\section{Worked problem: local-density exchange shift of the ground subband in a Si(100) accumulation layer}

\subsection{Statement}

Electrons accumulate at a Si(100) surface with sheet density $n_s=3 \times 10^{11}\,\mathrm{cm^{-2}}$. The silicon fills $z>0$, and an infinite barrier at $z=0$ confines the electrons. There is no depletion charge, so the electric field vanishes deep in the silicon. The temperature of the electron gas is taken as zero and the ground subband alone is occupied. Its envelope function is restricted to the Fang--Howard form
\begin{equation}
\psi(z)=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2},\qquad z\ge 0 .
\label{fh}
\end{equation}

The data are as follows.
\begin{itemize}
\item The relative permittivity is $\epsilon_r=11.7$ (compiled by the Ioffe Institute for $300$~K). It is used here as a fixed constant, with $\epsilon=\epsilon_r\epsilon_0$.
\item The effective mass along $z$ is assumed to be $m_z=0.92\,m_e$, with $m_e$ the free-electron mass.
\item The valley degeneracy of the ground subband is assumed to be $g_v=2$, with two spin states per valley.
\end{itemize}

For exchange, the model takes a spherical Fermi surface in each valley, omits exchange between different valleys, and uses the Coulomb energy $C/r$ with $C=e^2/(4\pi\epsilon)$. Image forces and correlation are omitted. Energies are measured from the conduction-band edge at $z=0^+$, and $e>0$ is the elementary charge.

\begin{enumerate}
\item[(a)] Find $b$ and the Hartree energy $E_0^{\rm H}$ of the ground subband.
\item[(b)] Derive the local-density exchange potential and its first-order shift $\Delta E_0$ of the subband, with the density held at its Hartree form. Evaluate the shift.
\item[(c)] Find how $\Delta E_0$ and $E_0^{\rm H}$ scale with $n_s$, and the density at which the two formulas give equal magnitudes.
\item[(d)] Let $b$ adjust to the exchange energy. Find the resulting shift to linear order in exchange, and also without this linearization.
\end{enumerate}

\subsection{Solution of (a): the Hartree state}

The function in Eq.~\eqref{fh} is normalized, and the electron density is $n(z)=n_s\psi^2(z)$. The kinetic energy of motion along $z$ is
\begin{equation}
T=\frac{\hbar^2}{2m_z}\int_0^\infty\left(\frac{d\psi}{dz}\right)^2dz
=\frac{\hbar^2b^2}{8m_z}.
\label{kin}
\end{equation}
The fraction of electrons beyond $z$ is
\begin{equation}
S(z)=\int_z^\infty\psi^2(z')\,dz'
=e^{-bz}\left(1+bz+\frac{b^2z^2}{2}\right).
\end{equation}
By Gauss's law, the potential energy $V$ of an electron has the slope $dV/dz=(e^2n_s/\epsilon)S(z)$, with $V(0)=0$. Since $\psi^2=-dS/dz$, integration by parts gives
\begin{equation}
\langle V\rangle=\int_0^\infty\psi^2V\,dz
=\frac{e^2n_s}{\epsilon}\int_0^\infty S^2\,dz
=\frac{33\,e^2n_s}{16\,\epsilon b}.
\label{vh}
\end{equation}

The field energy in the silicon is $\langle V\rangle/2$ per electron. The factor one half prevents double counting of the pair interaction. At fixed $n_s$, the field energy outside the silicon and the in-plane kinetic energy do not depend on $b$. The quantity to be minimized is therefore
\begin{equation}
\mathcal E(b)=\frac{\hbar^2b^2}{8m_z}+\frac{33\,e^2n_s}{32\,\epsilon b},
\end{equation}
and $d\mathcal E/db=0$ yields
\begin{equation}
b^3=\frac{33\,m_ze^2n_s}{8\,\epsilon\hbar^2}.
\label{b}
\end{equation}

With $e^2/\epsilon=1.55$~eV\,nm, $\hbar^2/m_z=0.0828$~eV\,nm$^2$ and $n_s=0.00300$~nm$^{-2}$,
\begin{equation}
b^3=\frac{33}{8}\,
\frac{(1.55\,\mathrm{eV\,nm})(0.00300\,\mathrm{nm^{-2}})}
{0.0828\,\mathrm{eV\,nm^2}}
=0.231\,\mathrm{nm^{-3}},
\end{equation}
so that $b=0.614$~nm$^{-1}$. The mean distance of the electrons from the surface is $3/b=4.89$~nm.

The subband energy contains the full potential energy $\langle V\rangle$, because it refers to one electron in the field of the layer. Equation~\eqref{b} turns Eq.~\eqref{vh} into $\langle V\rangle=4T$. Hence
\begin{equation}
E_0^{\rm H}=T+\langle V\rangle=5T=\frac{5\hbar^2b^2}{8m_z}.
\label{eh}
\end{equation}
The numbers are $T=3.90$~meV and $E_0^{\rm H}=19.5$~meV.

\subsection{Solution of (b): exchange potential and shift}

Consider first a uniform gas of density $n$. It has $2g_v$ valley--spin components, each filling a Fermi sphere of radius $k_F$. The density of one component is $k_F^3/(6\pi^2)=n/(2g_v)$, so
\begin{equation}
k_F=\left(\frac{3\pi^2n}{g_v}\right)^{1/3}.
\end{equation}
The Fourier transform of $C/r$ is $4\pi C/q^2$. The exchange energy per volume of one component is therefore
\begin{equation}
e_1=-\frac12\int\!\!\int_{k,k'<k_F}
\frac{d^3k\,d^3k'}{(2\pi)^6}\,
\frac{4\pi C}{|\mathbf k-\mathbf k'|^2}.
\label{pair}
\end{equation}

For a fixed difference $|\mathbf k-\mathbf k'|=\kappa k_F$ with $0\le\kappa\le2$, the allowed $\mathbf k$ fill the overlap of two spheres whose centres lie $\kappa k_F$ apart. This overlap consists of two equal caps, and its volume is
\begin{equation}
\frac{4\pi k_F^3}{3}\left(1-\frac{3\kappa}{4}+\frac{\kappa^3}{16}\right).
\end{equation}
The factor $\kappa^2$ of the volume element cancels the one in the Coulomb denominator, which leaves
\begin{equation}
\int\!\!\int\frac{d^3k\,d^3k'}{|\mathbf k-\mathbf k'|^2}
=\frac{16\pi^2k_F^4}{3}\int_0^2
\left(1-\frac{3\kappa}{4}+\frac{\kappa^3}{16}\right)d\kappa
=4\pi^2k_F^4 .
\end{equation}
Thus $e_1=-Ck_F^4/(8\pi^3)$. The sum over all components is
\begin{equation}
e_x(n)=2g_ve_1=-\frac{g_vC}{4\pi^3}
\left(\frac{3\pi^2n}{g_v}\right)^{4/3},
\end{equation}
and the exchange potential is its derivative,
\begin{equation}
v_x(n)=\frac{de_x}{dn}=-C\left(\frac{3n}{\pi g_v}\right)^{1/3}.
\label{vx}
\end{equation}

The local-density approximation inserts $n(z)=n_s\psi^2(z)$ into Eq.~\eqref{vx}. With the state and its density held fixed, the first-order shift is the expectation value
\begin{equation}
\Delta E_0=\int_0^\infty\psi^2v_x\,dz
=-C\left(\frac{3n_s}{\pi g_v}\right)^{1/3}
\int_0^\infty\left(\psi^2\right)^{4/3}dz .
\end{equation}
The remaining integral is a gamma function:
\begin{equation}
\int_0^\infty\left(\frac{b^3z^2}{2}e^{-bz}\right)^{4/3}dz
=\frac{b^{1/3}}{2^{4/3}}\,
\Gamma\!\left(\frac{11}{3}\right)\left(\frac34\right)^{11/3}.
\end{equation}
Moving a factor $2^{-1/3}$ into the cube root gives the result
\begin{equation}
\boxed{\;
\Delta E_0=-c\,\frac{e^2}{4\pi\epsilon}
\left(\frac{3n_sb}{2\pi g_v}\right)^{1/3},\qquad
c=\frac12\,\Gamma\!\left(\frac{11}{3}\right)
\left(\frac34\right)^{11/3}\;}
\label{result}
\end{equation}
with $c=0.699$.

For the layer of the problem, $C=0.123$~eV\,nm and the cube root equals $0.0760$~nm$^{-1}$. Therefore
\begin{equation}
\Delta E_0=-0.699\,(0.123\,\mathrm{eV\,nm})
(0.0760\,\mathrm{nm^{-1}})
=-6.54\,\mathrm{meV}.
\end{equation}
Exchange lowers the subband from $19.5$~meV to $13.0$~meV in this model.

\subsection{Solution of (c): dependence on density}

Insertion of Eq.~\eqref{b} into Eq.~\eqref{result} gives
\begin{equation}
\Delta E_0=-cC
\left(\frac{3n_s}{2\pi g_v}\right)^{1/3}
\left(\frac{33\,m_ze^2n_s}{8\,\epsilon\hbar^2}\right)^{1/9}.
\label{closed}
\end{equation}
At fixed material parameters, $|\Delta E_0|\propto n_s^{4/9}$. Equations~\eqref{b} and~\eqref{eh} give $E_0^{\rm H}\propto n_s^{2/3}$. The ratio of the two is
\begin{equation}
r(n_s)=\frac{|\Delta E_0|}{E_0^{\rm H}}\propto n_s^{-2/9}.
\end{equation}
The relative weight of exchange therefore grows as the density falls. At the given density $r=0.335$, so the Hartree energy is still the larger of the two.

The formulas give equal magnitudes at
\begin{equation}
n_\times=n_s\,r(n_s)^{9/2},
\end{equation}
which lies below the given density by a factor of $137$. At $n_\times$ the shift is as large as the Hartree energy itself and is no longer a small correction to it. The crossing is thus an extrapolation of the first-order formula.

The sheet density $n_s$ is varied in the figure, which shows $E_0^{\rm H}$ and the first-order magnitude $|\Delta E_0|$ on logarithmic axes, with $\epsilon_r=11.7$, $m_z=0.92\,m_e$ and $g_v=2$ held fixed. The Hartree line is the steeper one, and the two lines meet at $n_\times=2.20 \times 10^{9}\,\mathrm{cm^{-2}}$, far to the left of the given density.

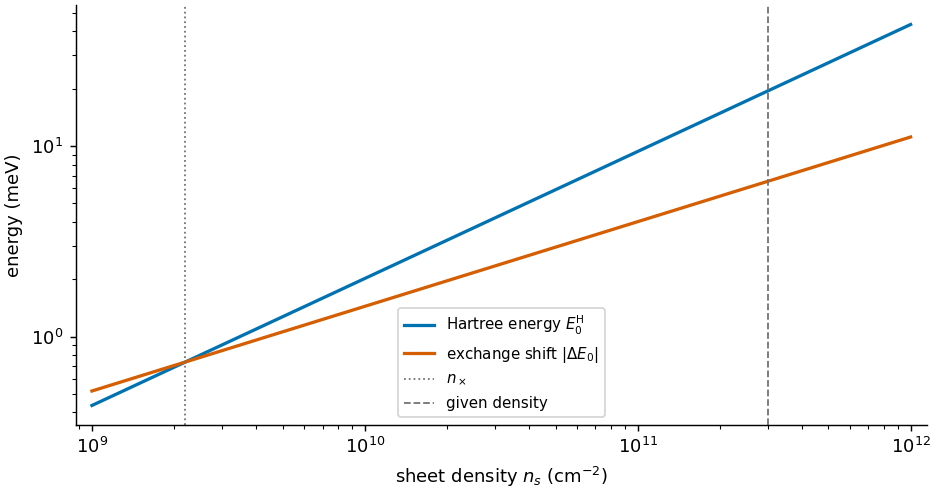

Equation~\eqref{closed} also shows how the assumed mass enters. At fixed $n_s$, $|\Delta E_0|\propto m_z^{1/9}$, so a mass larger by one tenth increases the magnitude of the shift by $1.06$~percent.

\subsection{Solution of (d): adjustment of the envelope}

Let $b_0$ and $T_0$ denote the Hartree values from part (a), and define $x=b/b_0$ and $\rho=|\Delta E_0|/T_0$, with $\Delta E_0$ from part (b). Here $\rho=1.68$. Since $e_x=\frac34nv_x$, the exchange energy per electron is three quarters of the expectation value of $v_x$, which scales as $b^{1/3}$. The energy per electron to be minimized is now
\begin{equation}
\frac{\mathcal E}{T_0}=x^2+\frac2x-\frac34\rho x^{1/3},
\end{equation}
and its stationary point obeys
\begin{equation}
2x-\frac{2}{x^2}-\frac{\rho}{4}x^{-2/3}=0 .
\label{stat}
\end{equation}
The subband energy, with the full potentials, is
\begin{equation}
\frac{E_0}{T_0}=x^2+\frac4x-\rho x^{1/3}.
\label{relaxed}
\end{equation}

To linear order in $\rho$, Eq.~\eqref{stat} gives $x=1+\rho/24$. The Hartree part of Eq.~\eqref{relaxed} has slope $-2$ at $x=1$, so the adjustment contributes a further $-\rho/12$. The shift becomes
\begin{equation}
E_0-E_0^{\rm H}=\frac{13}{12}\,\Delta E_0
=-7.08\,\mathrm{meV}.
\end{equation}
The extra twelfth arises because the contracted layer produces a changed Hartree potential, which Eq.~\eqref{result} holds fixed.

Without linearization, the root of Eq.~\eqref{stat} is $x=1.07$. The envelope contracts to a mean distance of $3/(xb_0)=4.56$~nm from the surface, and Eq.~\eqref{relaxed} gives $E_0-E_0^{\rm H}=-7.15$~meV.